\section*{Berkson error in the dose calibration of a thermal-wave gauge}

\subsection*{1. Setting and conventions}

Implanted wafers serve as dose standards. Wafer $i$ has the assigned (nominal) dose $x_i$ and the true dose $X_i$. Doses are counted in units of $D_0$, where $D_0$ is 1 × 10¹² ions per square centimetre, so $x_i$ and $X_i$ are pure numbers. The gauge returns a signal $Y_i$, counted in signal units.

The true dose scatters about the assigned one:
\begin{equation}
X_i = x_i + U_i, \qquad \mathrm{E}\,U_i = 0, \qquad \mathrm{E}\,U_i^2 = u^2 .
\label{eq:berkson}
\end{equation}
Premises:
\begin{itemize}
\item The $x_i$ are fixed by the plan of the study.
\item The $U_i$ are independent of each other and have the same distribution at every assigned dose. This is Berkson error.
\item The response is a quadratic with reading noise $\varepsilon_i$ of mean zero at every true dose:
\end{itemize}
\begin{equation}
Y_i = f(X_i) + \varepsilon_i, \qquad f(t) = a + bt + ct^2, \qquad \mathrm{E}(\varepsilon_i \mid X_i) = 0 .
\label{eq:response}
\end{equation}
The true doses are unknown. The calibration curve is fitted by ordinary least squares to the pairs $(x_i, Y_i)$.

Model system: assigned doses 2, 3, 4, 5 and 6, with $m$ wafers at each. The assumed response has $a = 100$, $b = 400$ and $c = -25$. The assumed standard deviation of the true doses is $u = 0.2$. The slope $f'(t) = b + 2ct$ falls with dose, because $c<0$, and is still $100$ at dose 6. The signal therefore rises over the whole range of assigned doses.

Question: what are the expected values of the fitted coefficients $\hat a$, $\hat b$, $\hat c$, and what dose error follows?

\subsection*{2. Wrong attempt (its conclusion is false)}

The scatter has mean zero, so the true dose equals the assigned dose on average:
\begin{equation}
\mathrm{E}\,X_i = x_i .
\label{eq:meanX}
\end{equation}
For a straight-line response this gives $\mathrm{E}\,Y_i = a + b x_i$, and the fit is unbiased. The attempt now treats the curved response in the same way and puts the mean dose into each term:
\begin{equation}
\mathrm{E}\,Y_i = a + b\,\mathrm{E}X_i + c\,(\mathrm{E}X_i)^2 = a + b x_i + c x_i^2
\qquad \mbox{(wrong)} .
\label{eq:wrong}
\end{equation}
Least squares is linear in the $Y_i$, so the attempt concludes
\begin{equation}
\mathrm{E}\,\hat a = a, \qquad \mathrm{E}\,\hat b = b, \qquad \mathrm{E}\,\hat c = c
\qquad \mbox{(wrong for } \hat a\mbox{)} .
\label{eq:wrongcoef}
\end{equation}
Wrong answer for the model system: the expected intercept is $100$, and the calibration carries no bias into the dose.

\subsection*{3. The symptom}

Test (\ref{eq:wrong}) on a scatter simple enough to average by hand. Let $U$ be $+u$ or $-u$ with probability $1/2$ each. Its mean is zero and its variance is $u^2$, so it satisfies (\ref{eq:berkson}).

Take the assigned dose 4. The two possible noise-free signals are
\begin{equation}
f(4-u) = 1259.0, \qquad f(4+u) = 1339.0 .
\end{equation}
Their average is $1299.0$. The wrong attempt predicts $f(4) = 1300.0$.

The gap is $-1.00$ signal units. Reading noise cannot close it, since its mean is zero. More wafers cannot close it either, since both numbers are expected values. A chord of a curve that bends downward lies below the curve, and the average of the two signals is the midpoint of such a chord.

\subsection*{4. The faulty line}

The fault is the first equality in (\ref{eq:wrong}), which replaces $\mathrm{E}(X_i^2)$ by $(\mathrm{E}X_i)^2$. Expectation passes through a linear term. It does not pass through a square:
\begin{equation}
\mathrm{E}(X_i^2) = x_i^2 + 2x_i\,\mathrm{E}U_i + \mathrm{E}U_i^2 = x_i^2 + u^2 .
\label{eq:square}
\end{equation}
The missing term is the variance of the true dose. Equation (\ref{eq:meanX}) is correct, and so is the straight-line result drawn from it.

\subsection*{5. Mended derivation}

\paragraph{Mean response.} Insert (\ref{eq:meanX}) and (\ref{eq:square}) into (\ref{eq:response}):
\begin{equation}
\mathrm{E}\,Y_i = (a + cu^2) + b x_i + c x_i^2 .
\label{eq:mean}
\end{equation}
The added term $cu^2$ is the same at every assigned dose. The derivation used the mean and the variance of $U$ and no other feature of its distribution.

\paragraph{Fitted coefficients.} Let row $i$ of the matrix $Z$ be $(1, x_i, x_i^2)$. A nonzero polynomial of degree at most 2 has at most two roots, so with five distinct doses the columns of $Z$ are linearly independent and $Z^{T}Z$ is invertible. Write $\beta = (a,b,c)^{T}$ and $e_1 = (1,0,0)^{T}$. Then (\ref{eq:mean}) reads $\mathrm{E}\,Y = Z(\beta + cu^2 e_1)$, and
\begin{equation}
\mathrm{E}\,\hat\beta = (Z^{T}Z)^{-1}Z^{T}\,\mathrm{E}\,Y = \beta + cu^2 e_1 .
\end{equation}
By components:
\begin{equation}
\mathrm{E}\,\hat a = a + cu^2, \qquad \mathrm{E}\,\hat b = b, \qquad \mathrm{E}\,\hat c = c .
\label{eq:result}
\end{equation}

\paragraph{Linear response.} Set $c = 0$ and fit a straight line. Then $\mathrm{E}\,Y_i = a + bx_i$, and the same argument with rows $(1, x_i)$ gives $\mathrm{E}\,\hat a = a$ and $\mathrm{E}\,\hat b = b$. Both coefficients are unbiased.

\subsection*{6. Size of the error}

\paragraph{Intercept.} For the model system
\begin{equation}
cu^2 = -1.00, \qquad \mathrm{E}\,\hat a = 99.0 ,
\end{equation}
against the true $a = 100$.

\paragraph{Dose read back.} Build the calibration curve from the expected coefficients (\ref{eq:result}). A product wafer has true dose $X_0$ and gives the noise-free signal $f(X_0)$. The curve assigns it the dose $X_0 + \delta$, where
\begin{equation}
f(X_0+\delta) + cu^2 = f(X_0) .
\end{equation}
With the local slope $s = b + 2cX_0$ this becomes
\begin{equation}
c\delta^2 + s\delta + cu^2 = 0 .
\label{eq:quad}
\end{equation}
For $s > 2|c|u$ the roots are real. The root that vanishes with $u$ is
\begin{equation}
\delta = \frac{-2cu^2}{s + \sqrt{s^2 - 4c^2u^2}} .
\label{eq:delta}
\end{equation}
Its sign is opposite to that of $c$. Here $c<0$, so the gauge reports too high a dose.

\begin{center}
\begin{tabular}{cccc}
$X_0$ & slope $s$ & $\delta/X_0$ (\%) & $\delta/u$ (\%) \\ \hline
2 & 300 & 0.167 & 1.67 \\
4 & 200 & 0.125 & 2.50 \\
6 & 100 & 0.167 & 5.01
\end{tabular}
\end{center}

The signal shift is constant, but the dose error is not: $\delta$ grows as the slope falls. The wrong attempt gives zero in every row.

The plot below shows $\delta$ from (\ref{eq:delta}) against the true dose $X_0$ for three values of the scatter $u$, with $b = 400$ and $c = -25$ held fixed. Each curve steepens toward dose 6, where the slope of the response is smallest. A larger scatter raises the error at every dose.

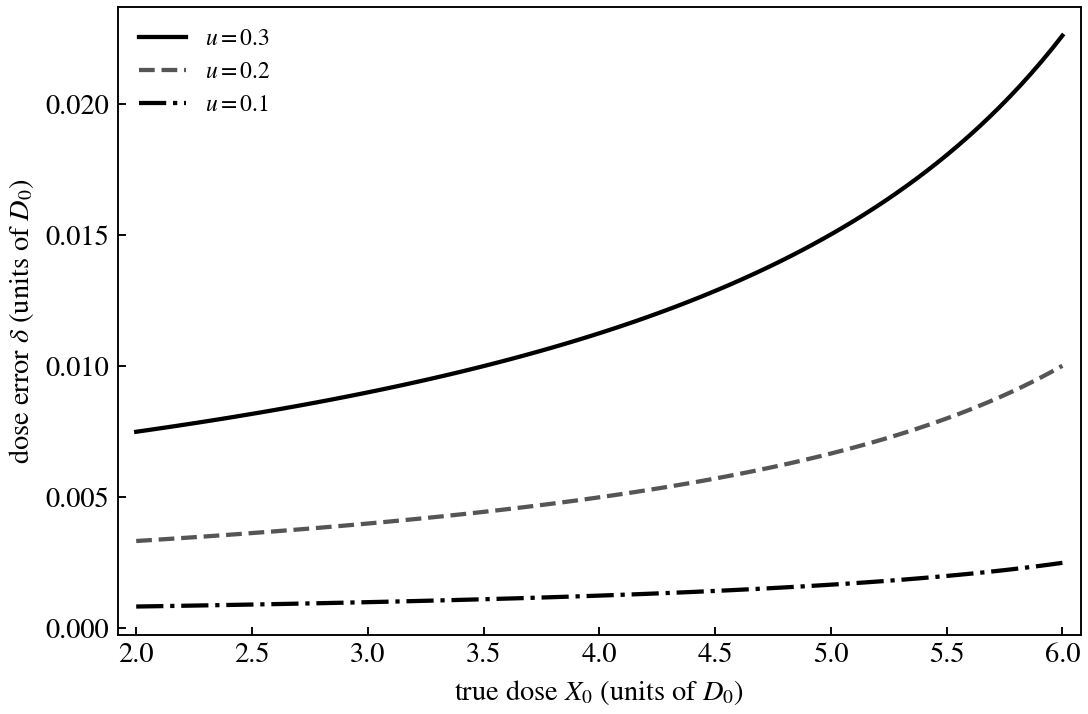

\subsection*{7. Bias against spread}

The bias must be kept apart from the random error of one calibration. Expand about the assigned dose:
\begin{equation}
f(X) - \mathrm{E}f(X) = f'(x)\,U + c\,(U^2 - u^2) .
\end{equation}
Assume for this section that $U$ is uniform between $-\sqrt3\,u$ and $\sqrt3\,u$. Then $\mathrm{E}U^3 = 0$ and $\mathrm{E}U^4 = \frac{9}{5}u^4$. The cross term drops out, and
\begin{equation}
V(x) = \mathrm{Var}\,f(X) = f'(x)^2u^2 + \frac{4}{5}c^2u^4 .
\label{eq:var}
\end{equation}
Set the reading noise to zero. The fitted intercept is a weighted sum of the five mean signals. Its weights $w_k$ form the first row of $(Z^{T}Z)^{-1}Z^{T}$, with one row of $Z$ per dose. Hence
\begin{equation}
\mathrm{Var}\,\hat a = \frac{s_a^2}{m}, \qquad s_a^2 = \sum_{k=1}^{5} w_k^2\,V(x_k) .
\end{equation}
For the model system $s_a = 200$ signal units. With one wafer per dose, the spread of the intercept exceeds its bias. The spread falls as $1/\sqrt m$ and the bias does not fall. They are equal at $m = m_*$, where
\begin{equation}
\sqrt{m_*} = \frac{s_a}{|c|u^2} = 200 .
\end{equation}
A single small calibration therefore cannot reveal the shift in this model. The shift is a property of the average over repeated calibrations with fresh standards.

\subsection*{8. Removing the shift}

If $u^2$ is known, subtract the estimated shift:
\begin{equation}
\hat a_{\rm corr} = \hat a - \hat c\,u^2, \qquad
\mathrm{E}\,\hat a_{\rm corr} = a + cu^2 - cu^2 = a .
\end{equation}
If $u^2$ is replaced by an unbiased estimate $\hat v$ that is independent of $\hat c$, then $\mathrm{E}(\hat c\,\hat v) = cu^2$ and the correction stays unbiased. The coefficients $\hat b$ and $\hat c$ need no correction.

\subsection*{9. What constant variance does}

The shift went into the intercept because $u^2$ was the same at every dose. Let the scatter be proportional to the assigned dose instead, with standard deviation $rx$. Then $\mathrm{E}(X^2) = (1+r^2)x^2$ and
\begin{equation}
\mathrm{E}\,Y = a + bx + c(1+r^2)x^2 .
\label{eq:prop}
\end{equation}
Now $\hat a$ and $\hat b$ are unbiased, and the curvature carries the bias. Choose $r$ so that the scatter at dose 4 equals the $u$ used above. The expected curvature is then too large in magnitude by 0.250\,\%.

\subsection*{10. Problems}

\paragraph{Problem 1.} Two assigned doses $x$ and $x'$ are compared through the difference of their fitted signals. What is the bias of this difference under (\ref{eq:result})?

\emph{Answer.} Zero. The term $cu^2$ enters both fitted signals and cancels.

\paragraph{Problem 2.} Add a cubic term $kX^3$ to the response, keep $u$ constant and let $U$ be symmetric about zero. Which coefficients of a cubic fit are biased?

\emph{Answer.} Symmetry gives $\mathrm{E}U^3 = 0$, so $\mathrm{E}(X^3) = x^3 + 3xu^2$ and
\begin{equation}
\mathrm{E}\,Y = (a + cu^2) + (b + 3ku^2)x + cx^2 + kx^3 .
\label{eq:cubic}
\end{equation}
With at least four distinct assigned doses, the intercept shifts by $cu^2$ and the linear coefficient by $3ku^2$. The other two coefficients are unbiased.